# Polynuclear growth rate of a large facet

## Statement

A flat facet of area $A$ grows by layers of height $h$ under three premises.

1. From time $t=0$, on a facet free of steps, islands nucleate as a Poisson process with a uniform, constant rate $I$ per unit area and time.
2. Each island starts as a point and spreads as a disc whose edge moves at a constant speed $v$, the same in all directions. Islands of the same layer merge where they meet.
3. The rim of the facet emits no steps and changes neither $I$ nor $v$.

The scales of time and length are

$$\tau_0=\left(\frac{3}{\pi I v^2}\right)^{1/3},\qquad \ell=v\tau_0=\left(\frac{3v}{\pi I}\right)^{1/3}.$$

**Coverage.** On an unbounded facet the first layer covers the mean fraction

$$\theta(t)=1-\exp\left(-\frac{\pi}{3}Iv^2t^3\right).\tag{1}$$

**Single-layer rate.** A point waits for this layer for a mean time $\tau_1=\Gamma(4/3)\,\tau_0$, where $\Gamma$ is the gamma function. The single-layer estimate of the growth rate, defined as $V_1=h/\tau_1$, is

$$V_1=\frac{h}{\Gamma(4/3)}\left(\frac{\pi Iv^2}{3}\right)^{1/3},\tag{2}$$

which is 1.137 times $h(Iv^2)^{1/3}$.

**Facet size.** On a circular facet, the mean coverage and the rate defined by the wait at the centre approach (1) and (2) when $A\gg(v/I)^{2/3}$. In the opposite limit that rate tends to $hIA$.

**Stacked layers.** If islands also nucleate on unfinished layers, with the same $I$ and $v$, the long-time mean growth rate of an unbounded facet lies between $V_1$ and 1.47 times $V_1$.

## The smallest model: one site with two states

Take a circular facet of radius $R$ and follow one site, its centre, through the arrival of one layer. The site is either bare or covered. Let $S(t)$ be the probability that it is bare.

Real nuclei of this layer form on bare ground. Add fictitious nuclei of the same layer on covered ground, at the same rate $I$. A fictitious island starts inside a real disc and spreads at the same speed, so by the triangle inequality it stays inside that disc and changes no coverage. Real and fictitious events together form a Poisson process over the whole facet.

An event of age $s$ at distance $r$ from the site has covered it if $r\le vs$. In space and time such events fill a cone with its apex at the site, cut off by the rim at $r=R$. The mean number of events in this cone is

$$m(t)=\int_0^t k(s)\,ds,\qquad k(s)=\pi I\,\min(v^2s^2,R^2).$$

The site is bare when the cone is empty, which for a Poisson process has probability $S=e^{-m}$. The model is therefore a two-state system with a time-dependent transition rate:

$$\frac{dS}{dt}=-k(t)\,S,\qquad S(0)=1.$$

### Solution in closed form

Put $u=t/\tau_0$ and $\rho=R/\ell$. Then $k\tau_0=3\min(u^2,\rho^2)$, and integration gives

$$S=\begin{cases}\exp(-u^3), & u\le\rho,\\[2pt] \exp(-3\rho^2u+2\rho^3), & u\ge\rho.\end{cases}\tag{3}$$

The waiting time has the probability density $-dS/dt$. After an integration by parts its mean is $\tau_R=\int_0^\infty S\,dt$. The substitution $y=u^3$ in the first branch of (3) and direct integration of the second give

$$\tau_R=\tau_0 f(\rho),\qquad f(\rho)=\frac13\,\gamma\!\left(\tfrac13,\rho^3\right)+\frac{e^{-\rho^3}}{3\rho^2},\tag{4}$$

where $\gamma(a,x)=\int_0^x y^{a-1}e^{-y}\,dy$ is the lower incomplete gamma function. The single-layer rate of the model is $V_R=h/\tau_R$.

## Comparison with the general statement

**Unbounded facet.** Up to the time $R/v$, the probability $1-S$ from (3) is identical to (1). As $R\to\infty$ this holds at all times, and every point is equivalent to the centre. The mean covered fraction is the area average of the probability of being covered, which proves (1). In the same limit $f\to\Gamma(1/3)/3=\Gamma(4/3)$, which proves (2).

Real nuclei appear at the mean rate $IS$ per area, so a complete layer contains $I\tau_1$ of them per unit area. The area per nucleus is

$$\frac{1}{I\tau_1}=\frac{(\pi/3)^{1/3}}{\Gamma(4/3)}\left(\frac vI\right)^{2/3}.$$

**Large facet.** The area $A=\pi R^2$ is related to $\rho$ by

$$\frac{A}{(v/I)^{2/3}}=(9\pi)^{1/3}\rho^2,$$

so $A\gg(v/I)^{2/3}$ means $\rho\gg1$: many nuclei share each layer. Differentiating (4) gives $f'(\rho)=-2e^{-\rho^3}/(3\rho^3)$. Integrate this from $\rho$ to infinity and use $u^{-3}\le u^2/\rho^5$ for $u\ge\rho$:

$$0<f(\rho)-\Gamma(4/3)=\frac23\int_\rho^\infty\frac{e^{-u^3}}{u^3}\,du<\frac{2e^{-\rho^3}}{9\rho^5}.\tag{5}$$

Thus $V_R$ rises monotonically with facet size and approaches $V_1$ from below.

**Points away from the centre.** At a time $t\le R/v$, a point farther than $vt$ from the rim has a complete cone and obeys (1). Such points make up the fraction $(1-vt/R)^2$ of the facet. The others have truncated cones and a smaller probability of being covered. The mean coverage $\theta_R$ of the whole disc therefore obeys

$$\left(1-\frac{vt}{R}\right)^2\theta(t)\le\theta_R(t)\le\theta(t).\tag{6}$$

At $t=\tau_1$, for $\rho\ge\Gamma(4/3)$, its relative shortfall from (1) is less than $2\Gamma(4/3)/\rho$, which vanishes for a large facet.

**Small facet.** For $\rho\to0$ the second term of (4) dominates, and $\tau_R\to\tau_0/(3\rho^2)=1/(IA)$. The site waits for the first nucleus anywhere on the facet, and $V_R\to hIA$, independent of $v$.

The scaled radius $\rho$ alone fixes the ratio $V_R/V_1=\Gamma(4/3)/f(\rho)$, which is plotted on logarithmic axes together with its two limits. The rate follows $hIA\propto\rho^2$ on small facets and levels off at $V_1$ on large ones, staying below both. The two limits cross at $\rho$ = 0.611, where the area of the facet equals the area per nucleus, $1/(I\tau_1)$.

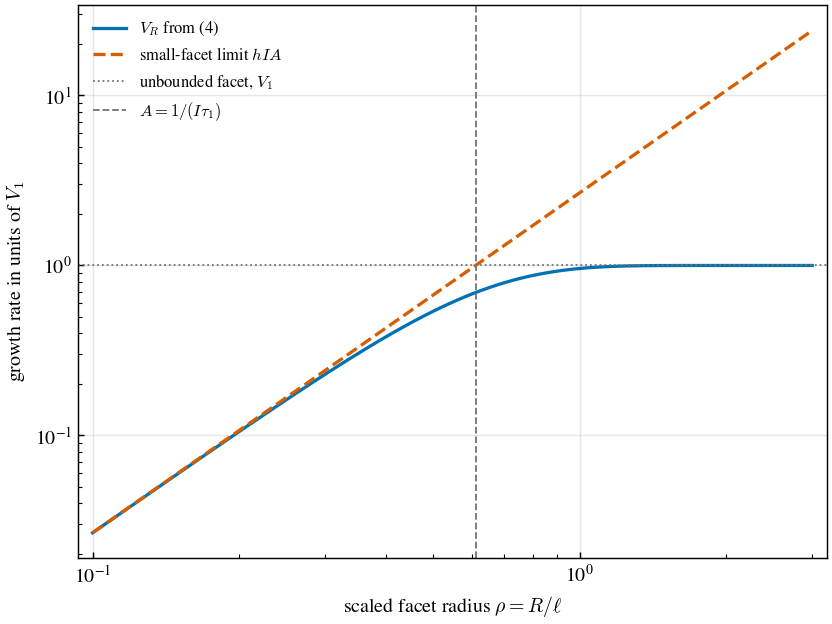

## Proof of the bounds for stacked layers

On an unbounded facet, let every event start an island one level above the local surface, and let $N(t)$ be the number of layers over a given point. The surface within the disc of an event is at least at that event's level. By induction, $N$ is the largest number of events in a chain in which each event lies in the cone of the next and the last lies in the cone of the point.

**Lower bound.** Go back from the point to the most recent event in its cone, then to the most recent event in that event's cone, and so on down to $t=0$. A backward interval exceeds $s$ when a cone of depth $s$ is empty. This has probability $\exp[-(s/\tau_0)^3]$, so the mean interval is $\tau_1$. Each new cone lies earlier than the region already searched, so the intervals are independent. By the elementary renewal theorem, the mean length of this chain divided by $t$ tends to $1/\tau_1$. The longest chain is at least as long.

**Upper bound.** Let $M_n(u)$ be the mean number of chains of $n$ events, with $M_0=1$. Integration over the scaled age $w$ of the last event gives a recursion, which the beta integral solves:

$$M_{n+1}(u)=\int_0^u3w^2M_n(u-w)\,dw,\qquad M_n(u)=\frac{6^nu^{3n}}{(3n)!}.$$

Markov's inequality and $(3n)!\ge(3n/e)^{3n}$ bound the probability of at least $n$ layers:

$$P(N\ge n)\le M_n\le\left(\frac{cu}{n}\right)^{3n},\qquad c=\frac{6^{1/3}e}{3}.$$

Take any $\epsilon>0$. In the mean $\langle N\rangle=\sum_{n\ge1}P(N\ge n)$, the terms with $n\le(1+\epsilon)cu$ contribute at most $(1+\epsilon)cu$. The rest are bounded by the geometric series $\sum_n(1+\epsilon)^{-3n}$, which does not depend on $t$. Letting $t\to\infty$ and then $\epsilon\to0$, and adding the lower bound, gives

$$V_1\le\liminf_{t\to\infty}\frac{h\langle N\rangle}{t}\le\limsup_{t\to\infty}\frac{h\langle N\rangle}{t}\le c\,\Gamma(4/3)\,V_1.\tag{7}$$

Both bounds are proportional to $h(Iv^2)^{1/3}$.

## Numbers for a model facet

Consider a model of a wide (111) facet on a slowly pulled germanium crystal. The assumed parameters are $h$ = 0.3 nm, $v$ = 0.1 m/s and $I$ = 10¹⁵ m⁻² s⁻¹, so the results belong to the model and not to germanium.

The scales are $\tau_0$ = 45.7 µs and $\ell$ = 4.57 µm. On the unbounded facet the mean wait is $\tau_1$ = 40.8 µs, the area per nucleus is 24.5 µm², and (2) gives $V_1$ = 7.35 µm/s. With stacked layers, (7) places the long-time rate between this value and 10.8 µm/s.

For finite facets, (4) gives:

| $\rho$ | $R$ (µm) | $A/(v/I)^{2/3}$ | $\tau_R/\tau_0$ | $V_R/V_1$ | $V_R/(hIA)$ |
|---|---|---|---|---|---|
| 0.2 | 0.914 | 0.122 | 8.467 | 0.105 | 0.984 |
| 0.5 | 2.29 | 0.762 | 1.662 | 0.537 | 0.802 |
| 1 | 4.57 | 3.05 | 0.9301 | 0.960 | 0.358 |
| 2 | 9.14 | 12.2 | 0.8930 | 1.000 | 0.093 |

The first row is within 2 percent of the small-facet rate $hIA$. In the last row, by (5), the relative excess of $\tau_R$ over $\tau_1$ is below 2.6 × 10⁻⁶.

A wide facet of radius 1 mm has $\rho$ = 219 and an area of 1.46 × 10⁵ times $(v/I)^{2/3}$. At $t=\tau_1$, equation (1) gives a coverage of 0.509. By (6), the mean coverage of this whole facet falls short of that value by less than 0.82 percent of it.